# Appendix: Field and dimension factors from two logic generations

Two logic generations, labelled 45 nm and 22 nm, are compared through cell area, supply voltage, stage delay and switching power density. These readings determine the factor by which lengths shrink, the factor by which the electric field grows, and how close the transistors are to velocity saturation. The labels enter no formula. Subscripts 1 and 2 denote the older and the newer generation.

## Data

The readings below are made up for this exercise and rounded as data are. Each comes from a ring oscillator with the same number of stages in both generations. The power of the stopped ring has been subtracted, and the remaining power density $P$ is taken to be that of charging the node capacitances. The uncertainties are independent standard errors and include rounding.

| Reading | 45 nm generation | 22 nm generation |
|---|---|---|
| Area per stage $A$ (µm²) | 0.920 ± 0.005 | 0.220 ± 0.002 |
| Supply voltage $V$ (V) | 0.960 ± 0.005 | 0.880 ± 0.005 |
| Delay per stage $\tau$ (ps) | 8.00 ± 0.04 | 3.18 ± 0.02 |
| Power density $P$ (W/cm²) | 40.0 ± 0.5 | 171 ± 3 |

Four ratios carry the information:

$$s=\frac{A_1}{A_2},\qquad r=\frac{V_2}{V_1},\qquad t=\frac{\tau_2}{\tau_1},\qquad p=\frac{P_2}{P_1}.$$

Their values are $s=$ 4.182, $r=$ 0.9167, $t=$ 0.3975 and $p=$ 4.275.

## Scaling of the field

Generalised scaling divides every length by $k$ and multiplies every voltage by $a/k$. Consider a transistor in the off state, with mobile charge left out of the depletion region. With acceptor density $N$, elementary charge $q$ and semiconductor permittivity $\varepsilon$, the potential obeys

$$\nabla^2\phi_1(\mathbf x)=\frac{qN_1(\mathbf x)}{\varepsilon}.$$

For the smaller device, set

$$\phi_2(\mathbf x)=\frac{a}{k}\,\phi_1(k\mathbf x).$$

Two derivatives bring down a factor $k^2$, so that

$$\nabla^2\phi_2(\mathbf x)=ak\,\frac{qN_1(k\mathbf x)}{\varepsilon}.$$

Hence $\phi_2$ solves the Poisson equation for the doping $N_2(\mathbf x)=ak\,N_1(k\mathbf x)$. In the charge-free oxide the Laplace equation is preserved. So are the continuity of the normal displacement, with unchanged permittivities, and the conditions $\phi=0$, $\nabla\phi=0$ at the depletion edge. The boundary potentials, built-in potentials included, must all be multiplied by $a/k$. Under these premises

$$\mathbf E_2(\mathbf x)=a\,\mathbf E_1(k\mathbf x):$$

the field keeps its shape and its strength grows by $a$. The choice $a=1$ is constant-field scaling, and $a=k$ is constant-voltage scaling.

## Drive current between the two limits

One effective n-channel transistor represents pull-up and pull-down. It has width $W$, channel length $L$, oxide capacitance per area $C_{\rm ox}$ and gate overdrive $U=V-V_T$, where $V_T$ is the threshold voltage. The ratio $V_T/V$ is the same in both generations, so $U$ scales as $V$. With $E$ now denoting the magnitude of the field along the channel, the carrier speed is modelled as

$$v(E)=\frac{\mu E}{1+E/E_c}\quad(E\le E_c),\qquad v(E)=\frac{\mu E_c}{2}\quad(E>E_c).$$

The mobility $\mu$ and the field $E_c$ are unchanged between generations.

In the gradual-channel approximation the mobile charge per area at channel voltage $\eta$ has magnitude $C_{\rm ox}(U-\eta)$. The current is therefore $I=WC_{\rm ox}(U-\eta)v$. Multiplying by $1+E/E_c$ and integrating from source to drain, with drain voltage $\eta_s$, gives

$$I\left(L+\frac{\eta_s}{E_c}\right)=\mu WC_{\rm ox}\left(U\eta_s-\frac{\eta_s^2}{2}\right).$$

Saturation begins when the field at the drain end reaches $E_c$, which requires

$$I=\frac{\mu E_c}{2}\,WC_{\rm ox}(U-\eta_s).$$

Eliminating $I$ cancels the terms in $\eta_s^2$ and leaves a linear equation, whose solution is

$$\eta_s=\frac{UE_cL}{U+E_cL}.$$

The saturation current follows:

$$I=\theta\,WC_{\rm ox}\frac{\mu E_c}{2}\,U,\qquad \theta=\frac{U}{U+E_cL}.$$

For larger drain voltage the current is held at this value, with channel shortening left out. The number $\theta$ is the fraction of the fully velocity-saturated current that the device delivers. For $\theta\to0$ the current follows the square law $\mu C_{\rm ox}WU^2/(2L)$; for $\theta\to1$ it is linear in $U$. Also, $\eta_s=(1-\theta)U$.

Under scaling, $U/(E_cL)=\theta/(1-\theta)$ is multiplied by $a$. Therefore

$$\theta_2=\frac{a\theta_1}{g},\qquad g=1+(a-1)\theta_1.$$

## Delay and power density

All device and wire dimensions shrink together at fixed permittivities, so each node capacitance $C$ is divided by $k$. The stage delay is $\tau=bCV/I$, with the same number $b$ in both generations. Since $WC_{\rm ox}$ is unchanged, the current ratio is

$$\frac{I_2}{I_1}=\frac{a}{k}\,\frac{\theta_2}{\theta_1}=\frac{a^2}{kg}.$$

The capacitance ratio $1/k$ and the voltage ratio $a/k$ then give

$$t=\frac{g}{ak}.$$

In a ring of $M$ stages each node takes the energy $CV^2$ from the supply once per period $2M\tau$. The power density is thus $P=CV^2/(2M\tau A)$. With $A_2=A_1/k^2$,

$$p=\frac{a^2}{kt}=\frac{a^3}{g}.$$

The two limits of $g$ give the limiting laws:

| Limit | $g$ | Delay ratio $t$ | Power density ratio $p$ |
|---|---|---|---|
| Square law, $\theta_1\to0$ | $1$ | $1/(ak)$ | $a^3$ |
| Velocity saturation, $\theta_1\to1$ | $a$ | $1/k$ | $a^2$ |

## Inversion

Area and voltage fix the two scaling factors:

$$k=\sqrt s,\qquad a=r\sqrt s.$$

The delay ratio then fixes $g=akt=srt$, and solving $g=1+(a-1)\theta_1$ gives

$$\theta_1=\frac{srt-1}{r\sqrt s-1}.$$

For $a>1$, a value of $\theta_1$ between 0 and 1 requires $1<g<a$. The data give $g=$ 1.524 and $a=$ 1.875, so the condition is met.

Three ratios have been used for three unknowns. The fourth tests the model through

$$Q=\frac{pkt}{a^2}=\frac{pt}{r^2\sqrt s},$$

which must equal 1 within its error.

## How the data errors carry through

Let $\delta_x=dx/x$ be a small relative error. Products and powers give

$$\delta_k=\tfrac12\delta_s,\qquad \delta_a=\delta_r+\tfrac12\delta_s,\qquad \delta_g=\delta_s+\delta_r+\delta_t.$$

Differentiating $\theta_1=(g-1)/(a-1)$ yields

$$d\theta_1=\frac{g\,\delta_g-a\theta_1\,\delta_a}{a-1}.$$

Because $g-a\theta_1=1-\theta_1$, this becomes

$$d\theta_1=\frac{g\,\delta_t+\left(1-\theta_1+\tfrac12a\theta_1\right)\delta_s+(1-\theta_1)\,\delta_r}{a-1}.$$

The denominator shows why a change of field is needed. At $a=1$ the delay ratio is $1/k$ for every $\theta_1$ and carries no information about it.

For the newer generation, $\theta_2=a(g-1)/[g(a-1)]$, and the same steps give

$$d\theta_2=\frac{\theta_2}{g-1}\left[\delta_t+\left(1-\tfrac12\theta_1\right)\delta_s+(1-\theta_1)\,\delta_r\right].$$

The readings are independent, so the relative variance of each ratio is the sum of the relative variances of its two readings. To first order, the variance of a result is the sum of the squared contributions of the ratios. For $\theta_1$ these contributions are:

| Ratio | Relative standard error (percent) | Coefficient in $d\theta_1$ | Contribution to $\theta_1$ |
|---|---|---|---|
| $t$ | 0.80 | 1.74 | 0.014 |
| $s$ | 1.1 | 1.10 | 0.012 |
| $r$ | 0.77 | 0.459 | 0.0035 |

The delay contributes most and the voltage least.

The ratio $u_1=U_1/(E_cL_1)=\theta_1/(1-\theta_1)$ has the error $du_1=d\theta_1/(1-\theta_1)^2$. A fixed error in $\theta_1$ therefore becomes an ever larger error in $u_1$ as $\theta_1$ approaches 1.

For the test quantity,

$$\delta_Q=\delta_p+\delta_t-2\delta_r-\tfrac12\delta_s.$$

## Inferred parameters

| Parameter | Value | Standard error |
|---|---|---|
| Length factor $k$ | 2.045 | 0.011 |
| Field factor $a$ | 1.875 | 0.018 |
| Doping factor $ak=sr$ | 3.83 | 0.05 |
| Saturation fraction $\theta_1$ | 0.599 | 0.019 |
| Saturation fraction $\theta_2$ | 0.737 | 0.016 |
| Overdrive ratio $u_1$ | 1.49 | 0.12 |

The test gives $Q=$ 0.989 ± 0.028, which agrees with 1 within one standard error. The power readings are thus consistent with the factors found without them.

The value of $\theta_1$ lies 32 standard errors above the square-law limit and 22 below full velocity saturation. Correspondingly, the measured delay ratio 0.398 lies between the square-law value $1/(ak)=$ 0.261 and the saturated value $1/k=$ 0.489.

The three curves of the delay ratio $t$ against the field factor $a$ start from a common value at $a=1$ and separate as $a$ grows. They are drawn at fixed $k=$ 2.045 for the square-law limit, the inferred $\theta_1=$ 0.599 and full velocity saturation. The measured delay ratio, marked at the inferred $a$, lies on the middle curve because $\theta_1$ was determined from it.

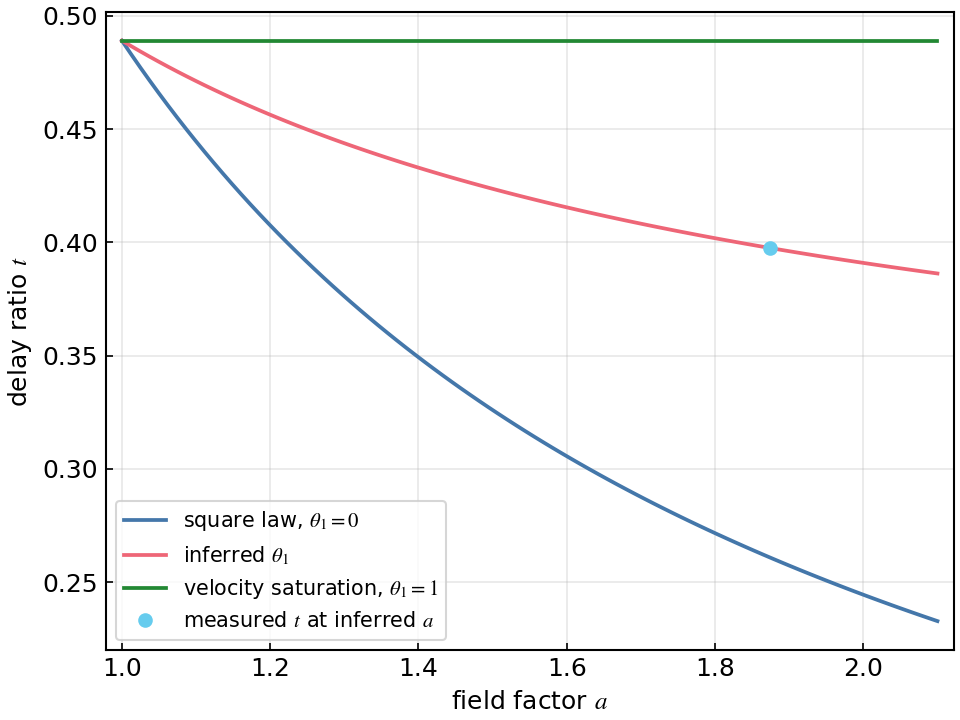

Constant-voltage scaling would require $r=1$. The logarithm of the measured $r$ differs from zero by 11 standard errors, so the step between these generations is not a constant-voltage step.

## Consequences for the choice of voltage

With $k$ and $\theta_1$ fixed at their inferred values, the model gives the outcome of other supply voltages $V_2=V_1a/k$:

| Scaling | $V_2$ (V) | Delay ratio | Power density ratio |
|---|---|---|---|
| Constant field, $a=1$ | 0.469 | 0.489 | 1 |
| Inferred $a$ | 0.880 | 0.398 | 4.32 |
| Constant voltage, $a=k$ | 0.960 | 0.389 | 5.26 |

Relative to the inferred scaling, constant voltage would shorten the delay by 2.2 percent and raise the power density by 22 percent.

Local exponents express the same trade. At fixed $k$ and $\theta_1$,

$$\frac{\partial\ln t}{\partial\ln a}=-(1-\theta_2),\qquad \frac{\partial\ln p}{\partial\ln a}=3-\theta_2.$$

At the inferred state the delay varies locally as $a$ to the power −0.263, and the power density as $a$ to the power 2.26. As $\theta_2$ goes from 0 to 1, the delay exponent goes from $-1$ to 0 and the power-density exponent from 3 to 2.